## Impact energy of a voltage-driven microswitch

**Conventions and premises.** A movable electrode of mass $m$ travels a distance $x$ toward a fixed electrode. It starts at rest at $x=0$, where its linear spring of stiffness $k$ is relaxed, and meets the landing surface at $x=x_c$. The capacitance $C(x)$ increases with $x$; its end values are $C_0=C(0)$ and $C_c=C(x_c)$. Forces are positive toward contact. The circuit is quasi-static and has no series resistance, the motion is undamped, and no surface force acts before contact. The dielectrics are linear and carry no fixed charge, and there is no built-in potential difference. A prime denotes $d/dx$.

The voltage $V$ is applied while the electrode is still at $x=0$. Energy accounting starts once the charge $C_0V$ is in place, so the energy spent on this first charging is not counted.

### Problem 1. The force at a held voltage

Find the electrostatic force on the movable electrode when the voltage across the capacitor is $V$.

**Solution.** Consider first an isolated capacitor with charge $Q$. Its field energy is $Q^2/(2C)$. No source exchanges energy with it, so the work done by the electrostatic force in a small displacement equals the loss of field energy:

$$F=-\left.\frac{\partial}{\partial x}\frac{Q^2}{2C(x)}\right|_Q=\frac{Q^2C'(x)}{2C(x)^2}.$$

In a quasi-static field the force is fixed by the present charge and position. It therefore has the same value whether or not a source is connected. Inserting $Q=CV$ gives

$$F=\frac{V^2}{2}\,C'(x).$$

Since $C'>0$, the force pulls toward contact.

### Problem 2. Where the source energy goes

The voltage stays at $V$ while the electrode moves from $0$ to $x_c$. Compare the energy supplied by the source with the gain in field energy and with the work done on the electrode.

**Solution.** The charge grows from $C_0V$ to $C_cV$, and the source delivers it at voltage $V$:

$$W_s=V\,(C_cV-C_0V)=V^2(C_c-C_0).$$

The field energy at held voltage is $CV^2/2$, so it grows by

$$\Delta U_f=\tfrac12V^2(C_c-C_0).$$

The work done by the force of Problem 1 is

$$W_m=\int_0^{x_c}\frac{V^2}{2}C'(x)\,dx=\tfrac12V^2(C_c-C_0).$$

Hence $W_s=\Delta U_f+W_m$ with $\Delta U_f=W_m$. Half of the source energy becomes added field energy, and the other half is mechanical work. The division does not depend on the shape of $C(x)$.

### Problem 3. The impact energy

Find the kinetic energy just before contact, assuming that the electrode reaches $x_c$.

**Solution.** The equation of motion is

$$m\ddot x=\frac{V^2}{2}C'(x)-kx.$$

Multiplication by $\dot x$ turns each term into a time derivative:

$$\frac{d}{dt}\left[\frac{m\dot x^2}{2}-\frac{V^2C(x)}{2}+\frac{kx^2}{2}\right]=0.$$

The bracket equals $-V^2C_0/2$ at the start. The kinetic energy at travel $x$ is therefore

$$K(x)=\tfrac12V^2\,[C(x)-C_0]-\tfrac12kx^2,$$

and at contact, where the speed is $v$,

$$\boxed{\;\tfrac12mv^2=\tfrac12V^2(C_c-C_0)-\tfrac12kx_c^2\;}$$

The mass affects the impact speed but not the impact energy. Dividing by $W_s$ gives

$$\frac{mv^2/2}{W_s}=\frac12-\frac{kx_c^2}{2V^2(C_c-C_0)},$$

so less than half of the energy supplied during the motion arrives as kinetic energy.

### Problem 4. The same switch with the source disconnected

The source is removed after the first charging, before the electrode moves. What replaces the result of Problem 3?

**Solution.** The charge stays at $Q=C_0V$. Mechanical work is now paid for by the field energy alone:

$$K_{\rm iso}(x_c)=\frac{C_0^2V^2}{2}\left(\frac1{C_0}-\frac1{C_c}\right)-\frac{kx_c^2}{2}
=\frac{C_0}{C_c}\,\frac{V^2(C_c-C_0)}{2}-\frac{kx_c^2}{2}.$$

The electrostatic work is smaller by the factor $C_0/C_c$. A negative value of $K_{\rm iso}(x_c)$ means that the electrode turns back before contact.

### Problem 5. A flat plate above a dielectric film

The movable electrode is a flat plate of area $A$. It is separated by an initial gap $g$ from a dielectric film of thickness $t$ and relative permittivity $\varepsilon_r$, which covers the fixed electrode. Fringing fields are left out, and the gap has permittivity $\varepsilon_0$. Find $C(x)$ and the impact energy. At what remaining gap has half of the electrostatic work been done?

**Solution.** The displacement field $Q/A$ is the same in both layers. The voltage is the sum of the two drops:

$$V=\frac{Q}{\varepsilon_0A}\left(g-x+\frac{t}{\varepsilon_r}\right).$$

With $d=t/\varepsilon_r$ and $D=g+d$ this gives

$$C(x)=\frac{\varepsilon_0A}{D-x},\qquad C_0=\frac{\varepsilon_0A}{D},\qquad C_c=\frac{\varepsilon_0A}{d},\qquad x_c=g.$$

The film keeps $C_c$ finite. Because $1/d-1/D=g/(dD)$, the impact energy becomes

$$K(g)=\frac{\varepsilon_0AV^2g}{2dD}-\frac{kg^2}{2}.$$

Half of the electrostatic work is done when $C=(C_0+C_c)/2$. For a remaining gap $r$ this reads

$$\frac1{d+r}=\frac12\left(\frac1D+\frac1d\right)\quad\Rightarrow\quad r=\frac{dg}{D+d}.$$

Since $D+d>g$, it follows that $r<d$. Half of the work is done within a final distance shorter than the film's equivalent thickness $t/\varepsilon_r$.

### Problem 6. Does the plate arrive?

The result of Problem 3 presupposes closure. For the plate of Problem 5 with $d<g$, find the voltage above which a step applied at rest closes the switch. What is the lower bound on the impact energy of such a step? Compare the threshold with that for a slowly raised voltage.

**Solution.** The kinetic energy during the travel can be written as

$$K(x)=\frac{x}{2(D-x)}\left[\frac{\varepsilon_0AV^2}{D}-kx(D-x)\right].$$

The plate advances as long as the bracket is positive. The product $x(D-x)$ has its maximum $D^2/4$ at $x=D/2$, which lies before contact because $d<g$. The bracket stays positive along the whole path if $V>V_{\rm dyn}$, where

$$V_{\rm dyn}^2=\frac{kD^3}{4\varepsilon_0A}.$$

Below this voltage the bracket reaches zero at some $x<D/2$, and the plate turns back there. At $V=V_{\rm dyn}$,

$$K(x)=\frac{kx\,(x-D/2)^2}{2(D-x)}.$$

Before $D/2$ the factor $x/(D-x)$ is below 1, so the speed is less than $\sqrt{k/m}\,(D/2-x)$, and the plate takes infinite time to reach $D/2$. Closure thus requires $V>V_{\rm dyn}$. Because $K(g)$ grows with $V$, setting $x=g$ in the last expression gives the lower bound

$$K(g)>K_{\min}=\frac{kg\,(g-d)^2}{8d}$$

for every closing step that is held until contact.

A positive value of the boxed formula is a weaker condition. From Problem 5, $K(g)>0$ requires $V>V_+$ with

$$V_+^2=\frac{kgdD}{\varepsilon_0A}=\frac{4gd}{D^2}\,V_{\rm dyn}^2.$$

Since $D^2-4gd=(g-d)^2>0$, $V_+$ lies below $V_{\rm dyn}$. Between these two voltages the formula returns a positive energy for an impact that does not take place.

For a slowly raised voltage the plate follows the force balance

$$V^2=\frac{2kx(D-x)^2}{\varepsilon_0A}.$$

The right side has its maximum at $x=D/3$, so equilibrium is lost above

$$V_{\rm pi}^2=\frac{8kD^3}{27\varepsilon_0A},\qquad \frac{V_{\rm dyn}}{V_{\rm pi}}=\sqrt{\frac{27}{32}}.$$

A sudden step therefore closes the switch at a lower voltage than a slow ramp does.

### Problem 7. The stiffness of an aluminium suspension

The plate is the flat centre of a single-crystal aluminium membrane. Four equal, symmetrically placed legs of length $L$, width $w$ and thickness $h$ carry it. Their edges lie along cube axes. Each leg end keeps zero slope, and the outer ends can slide along the leg, so no axial tension builds up. Find $k$ in slender-beam bending.

**Solution.** Bending puts each fibre of a leg under uniaxial stress along a cube axis. With zero lateral stress, Hooke's law for a cubic crystal reads

$$0=C_{12}\epsilon_1+(C_{11}+C_{12})\epsilon_2,\qquad \sigma_1=C_{11}\epsilon_1+2C_{12}\epsilon_2,$$

where both lateral strains equal $\epsilon_2$. Eliminating $\epsilon_2$ gives the Young's modulus

$$E=\frac{\sigma_1}{\epsilon_1}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}.$$

A leg without distributed load has a cubic deflection profile. For zero slope at both ends and an end displacement $\delta$,

$$y(s)=\delta\left(\frac{3s^2}{L^2}-\frac{2s^3}{L^3}\right).$$

With the second moment of area $I=wh^3/12$, the bending energy is

$$\frac{EI}{2}\int_0^L\left(\frac{d^2y}{ds^2}\right)^2ds=\frac{6EI\delta^2}{L^3}.$$

Equating this to $k_1\delta^2/2$ gives $k_1=12EI/L^3=Ewh^3/L^3$ for one leg. The four legs act in parallel:

$$k=\frac{4Ewh^3}{L^3}.$$

### Problem 8. Aluminium landing on silicon nitride

The membrane of Problem 7 lands on a silicon nitride film. Its square plate has a side of 100 µm, and the gap is 2 µm. The legs are 100 µm long, 10 µm wide and 1 µm thick. The nitride is 200 nm thick, with an assumed relative permittivity of 7. The plate has an assumed mass of 3 × 10⁻¹¹ kg; the mass of the legs and the electrostatic force on them are left out. A step of 12 V is held until contact. Find the impact energy and speed, check that the switch closes, and draw up the energy account. What happens if the source is disconnected after the first charging?

**Solution.** *Stiffness.* The compiled room-temperature values for aluminium are $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa (Blaschke). They give $E=$ 63.1 GPa and $k=$ 2.52 N/m.

*Capacitances.* The equivalent thickness of the film is $d=$ 28.6 nm. The open and contact capacitances are $C_0=$ 4.36 × 10⁻¹⁴ F and $C_c=$ 3.10 × 10⁻¹² F.

*Closure.* The thresholds of Problem 6 are $V_{\rm dyn}=$ 7.71 V for a step and $V_{\rm pi}=$ 8.40 V for a slow ramp. The applied voltage exceeds both, so the plate arrives. The boxed formula turns positive already at $V_+=$ 1.82 V, which shows why closure needs its own test.

The voltage at which $K(x)=0$ after a step peaks near the middle of the travel and falls to $V_+$ at contact, so a positive energy at contact does not exclude a turning point on the way. It is plotted against $x$ together with the force-balance voltage of a slow ramp, for $k=$ 2.52 N/m, a plate side of 100 µm, $g=$ 2 µm and $d=$ 28.6 nm. The maxima of the two curves are $V_{\rm dyn}$ and $V_{\rm pi}$, and the applied 12 V lies above both.

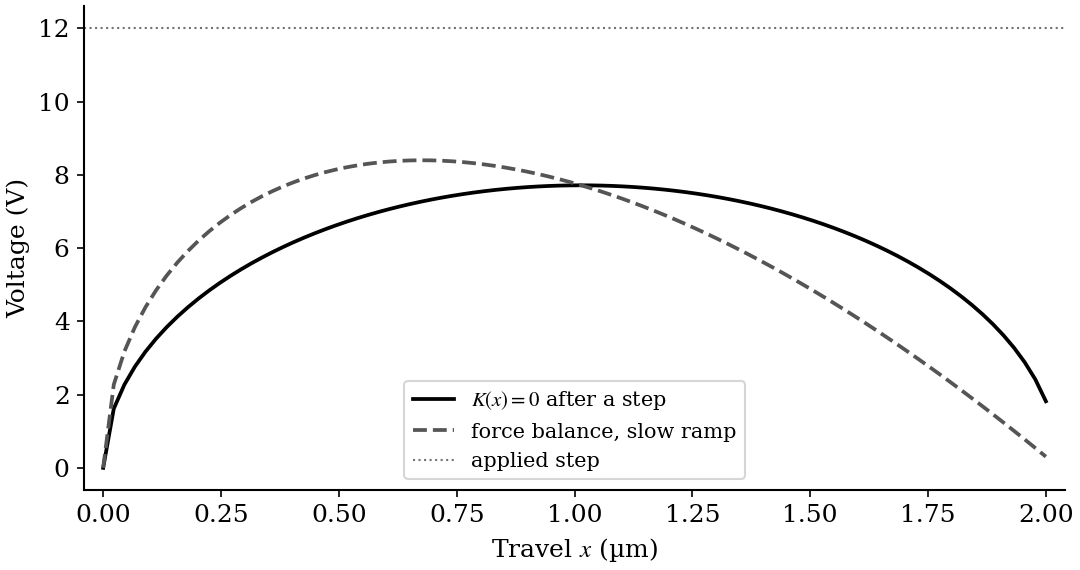

*Energy account.* The entries for the motion from rest to contact are:

| Quantity | Expression | Energy (J) |
|---|---|---|
| Supplied by the source | $V^2(C_c-C_0)$ | 4.40 × 10⁻¹⁰ |
| Added field energy | $V^2(C_c-C_0)/2$ | 2.20 × 10⁻¹⁰ |
| Stored in the legs | $kg^2/2$ | 5.05 × 10⁻¹² |
| Impact energy | $mv^2/2$ | 2.15 × 10⁻¹⁰ |

The last three entries add up to the first. The impact energy is 48.9 % of the supplied energy, and the impact speed is

$$v=\sqrt{\frac{2K(g)}{m}},$$

which evaluates to 3.79 m/s.

*Sensitivity to the last part of the travel.* Half of the electrostatic work is done in the final 27.8 nm of the gap. The impact energy of this model therefore depends strongly on the contact capacitance.

*Lower bound.* A step held until contact cannot close this switch with an impact energy below $K_{\min}=$ 8.58 × 10⁻¹¹ J. This bound is 17.0 times the energy stored in the legs at contact.

*Source disconnected.* Problem 4 gives $K_{\rm iso}(g)=$ −1.95 × 10⁻¹² J. The negative sign rules out contact. At fixed charge the force has the constant value $\varepsilon_0AV^2/(2D^2)$, and equating its work to $kx^2/2$ gives the turning point

$$x_t=\frac{\varepsilon_0AV^2}{kD^2},$$

which is 1.23 µm. With the same initial voltage, the plate lands when the source stays connected and turns back when it is removed. The charge delivered during the motion supplies the energy for the impact.